**Question.** In a restricted solid-on-solid (RSOS) model with repulsion between steps, a phase can lie between the ordinary flat surface and the rough one: the disordered flat phase, whose mean height is half-integer. Why is there a phase transition when both sides are flat? How do its exponents follow from a sine-Gordon description, and can one locate the transition in the RSOS model itself?

**Answer.**

**1. Premises**

Let d be the layer spacing and h(r) the coarse-grained height of a surface with isotropic stiffness S. The free energy functional is

F = ∫d²r [ (S/2)(∇h)² + u₁ cos(2πh/d) + u₂ cos(4πh/d) ].

The lattice heights are integer multiples of d. F therefore has the symmetries h → h + d and h → −h. Define

x = πkT/(Sd²).

I take u₁ and u₂ to be small, and u₁ to pass linearly through zero as temperature or a coupling varies: u₁ ∝ t.

A shift by half a layer, h → h + d/2, leaves the gradient term and the u₂ term alone but reverses the first cosine. Hence

(u₁, u₂) → (−u₁, u₂).

The line u₁ = 0 has an extra symmetry, so coarse-graining cannot generate u₁ on it.

**2. How the cosines scale**

Let Λ be the largest wavenumber. Split off the modes φ with wavenumbers between Λe^(−δl) and Λ. In the Gaussian theory their variance at a point is

⟨φ²⟩ = (kT/S) ∫ d²q/[(2π)²q²] = kT δl/(2πS).

For a Gaussian variable, ⟨cos(kφ)⟩ = exp(−k²⟨φ²⟩/2), and ⟨sin(kφ)⟩ = 0. With k = 2πn/d, averaging gives

⟨cos(k(h+φ))⟩ = cos(kh) exp(−n²x δl).

So cos(2πnh/d) has scaling dimension n²x. Rescaling lengths by e^(δl) multiplies an energy per area by e^(2δl). To first order,

du₁/dl = (2 − x)u₁,
du₂/dl = (2 − 4x)u₂.

By the half-layer symmetry, higher-order terms in the first equation are odd in u₁. Corrections to x are of second order in u₁ and u₂.

Take u₁ = 0 and x > 1/2. A small u₂ then decays and x tends to a constant. From here on, x means this long-distance value at the transition. Three cases follow:

• x > 2: u₁ decays too. The surface is rough on both sides of u₁ = 0, and the sign change causes no transition.

• 1/2 < x < 2: u₁ grows and u₂ decays. One relevant parameter changes sign at u₁ = 0.

• x < 1/2: both grow, and u₁ = 0 is no longer controlled by the Gaussian theory.

**3. The two flat phases**

Let 1/2 < x < 2. Coarse-graining increases |u₁| until the cosine locks the height near one of its minima:

• u₁ < 0: h = 0 modulo d, the ordinary flat phase.
• u₁ > 0: h = d/2 modulo d, the disordered flat phase.

Expanding about a minimum adds a term (1/2)(4π²|u₁|/d²)(δh)² to F. The height variance then stays finite at long wavelengths, so both phases are flat. The mean height shifts by d/2 between them.

In the second phase, the locked state is symmetric under h → d − h. Integer layers m and 1 − m therefore have equal occupation. If lattice translations remain unbroken, these occupations are the same at every site, so the upper and lower sites form no ordered pattern. This is the sense of "disordered flat".

**4. Exponents for 1/2 < x < 2**

Start close to the transition and integrate the first flow equation:

u₁(l) = u₁ e^((2−x)l).

Stop at l*, where |u₁(l*)| reaches a fixed value c at which the surface is locked. Then

l* = ln(c/|u₁|)/(2 − x).

The correlation length is proportional to e^(l*), so

ξ ∝ |t|^(−ν), ν = 1/(2 − x).

It diverges at t = 0: the transition is continuous.

The singular free energy per area scales as kT/ξ² ∝ |t|^(2ν). Defining α by 2 − α = 2ν gives

α = 2 − 2/(2 − x).

For integer ν the pure power |t|^(2ν) is analytic, and α then labels the scaling power.

The antiphase amplitude is the mean of (−1)^(h/d) over the lattice heights. Its continuum form is ⟨cos(πh/d)⟩, the case n = 1/2, with dimension x/4. On the ordinary flat side,

|⟨cos(πh/d)⟩| ∝ e^(−x l*/4) ∝ |t|^β, β = x/[4(2 − x)].

On the disordered flat side it vanishes, because h → d − h reverses cos(πh/d) but preserves the locked state.

**5. What changes for x < 1/2**

Suppose u₂ has grown until the surface follows the minima of V(θ) = u₁ cos θ + u₂ cos 2θ, with θ = 2πh/d.

If u₂ < 0 and |u₁| is small, the lowest minimum is at θ = 0 for u₁ < 0 and at θ = π for u₁ > 0. Its energy is u₂ − |u₁|. The slope with respect to u₁ jumps at zero, so the transition is first order.

If u₂ > 0 and |u₁| < 4u₂, the minima satisfy

cos θ = −u₁/(4u₂).

There V″ = 4u₂ sin²θ > 0. The mean height moves continuously from 0 to d/2 (or from d to d/2) as u₁ goes from −4u₂ to 4u₂. The single transition at u₁ = 0 has been replaced by an intermediate phase.

**6. A test for the transition on a strip**

Set d = 1 and take a periodic strip N lattice columns wide. Along the strip, modes that vary across it add only a bounded height difference. The uniform mode has energy (SN/2)∫dz (dh/dz)², so its variance over a distance z is kTz/(SN). Thus at u₁ = 0, with u₂ decayed,

⟨cos π[h(z) − h(0)]⟩ ∝ exp(−πxz/(2N)).

Let Λ₀ be the largest transfer-matrix eigenvalue, and Λ_π the largest for states that change sign under h → h + 1. The decay per row is Λ_π/Λ₀, hence

x = (2N/π) ln(Λ₀/Λ_π).

There are two such sign-changing states, cos(πh) and sin(πh). They are even and odd under h → −h. The half-layer shift interchanges them up to sign, so they are degenerate at u₁ = 0. To first order, the average of cos(2πh) is +1/2 in the first and −1/2 in the second. A negative u₁ therefore favours the even state and a positive u₁ the odd one. If the x found at the crossing of these two levels lies between 1/2 and 2, the crossing gives a finite-width estimate of the transition point between the two flat phases.

**7. Illustration: RSOS model with strong step repulsion**

On a square lattice, let nearest-neighbour heights differ by 0 or ±1, with energy KkT for each unit difference. Repulsion adds energy LkT for each diagonal pair whose heights differ by 2. I take L → ∞, which forbids such pairs, and N = 4. Write y = e^(−K).

Up to a uniform shift there are 19 rows. Their types, with the number n of rotated copies and the number s of horizontal steps, are:

0 = (0,0,0,0): n = 1, s = 0
A = (1,0,0,0): n = 4, s = 2
B = (−1,0,0,0): n = 4, s = 2
C = (0,0,1,1): n = 4, s = 2
D = (−1,0,1,0): n = 4, s = 4
E = (0,1,0,1): n = 2, s = 4

For states obeying ψ(h+1) = σψ(h), sum the vertical weights from one row to all permitted copies of the next type. For example, A can be followed by (0,0,0,0), with one vertical step, or by (1,1,1,1), with three. This gives W(A→0) = y + σy³. The same enumeration yields:

W(0→0) = 1 + 2σy⁴
W(A→A) = 1 + 3y²
W(A→B) = y² + 3σy² + σy⁴
W(A→C) = 2y + 2y³
W(A→D) = y
W(A→E) = y + y³
W(C→0) = W(E→0) = (1 + σ)y²
W(C→C) = (1 + y²)²
W(C→E) = 2y²
W(D→0) = y²
W(D→D) = 1
W(E→E) = 1 + y⁴

D does not connect to C or E. Reflection gives the entries for B: replace A by B, with an extra factor σ for C and E. Reverse entries follow from n_a W(a→b) = n_b W(b→a). Sharing each row's horizontal energy between its two adjacent transfers gives the symmetric matrix

M(a,b) = √(n_a/n_b) y^((s_a+s_b)/2) W(a→b).

For σ = −1 it splits by reflection. In the even basis 0, (A+B)/√2, D, the rows of the matrix are

[1 − 2y⁴, 2√2 y²(1−y²), 2y⁴]
[2√2 y²(1−y²), y²(1+y²−y⁴), √2 y⁴]
[2y⁴, √2 y⁴, y⁴]

In the odd basis C, (A−B)/√2, E, they are

[y²(1+y²)², 2√2 y³(1+y²), 2√2 y⁵]
[2√2 y³(1+y²), y²(1+5y²+y⁴), 2y⁴(1+y²)]
[2√2 y⁵, 2y⁴(1+y²), y⁴(1+y⁴)]

Take two assumed couplings, K = 0.61 and K = 0.62. The largest eigenvalues are:

K = 0.61: even 1.2634, odd 1.2849
K = 0.62: even 1.2565, odd 1.2417

The order reverses. At the larger K the even, ordinary flat state leads; at the smaller K the odd, disordered flat state leads. Linear interpolation of the difference places the crossing at

K* = 0.6159.

The plot below shows the largest even and odd eigenvalues for σ = −1 against K, with N = 4 and L → ∞ held fixed. Both fall as K grows, but the odd one falls more steeply, so the two levels cross at the marked K*.

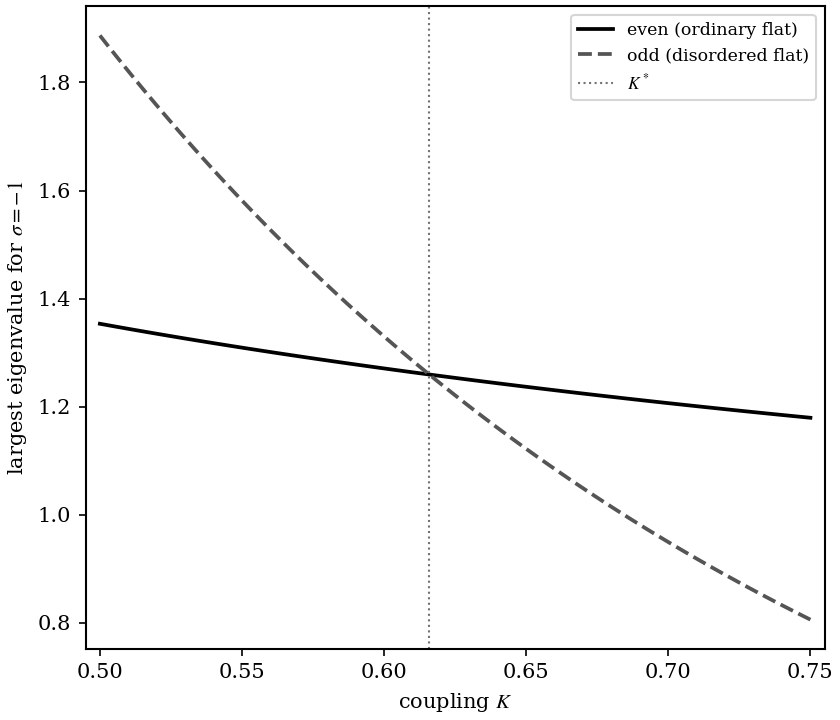

At K*, the six-type matrix with σ = +1 gives Λ₀ = 2.545, while the even matrix gives Λ_π = 1.259. With N = 4,

x = (8/π) ln(Λ₀/Λ_π) = 1.79.

This lies between 1/2 and 2, so the four-column estimate falls in the continuous range. The formulas of section 4 then give

ν = 4.81
α = −7.62
β = 2.16

These values apply the long-distance formulas to a strip of four columns; they are estimates for the infinite surface. Since dν/dx = ν², a small error δx in x changes ν by about 23 δx. The exponent estimate is therefore much more sensitive than the estimate of x.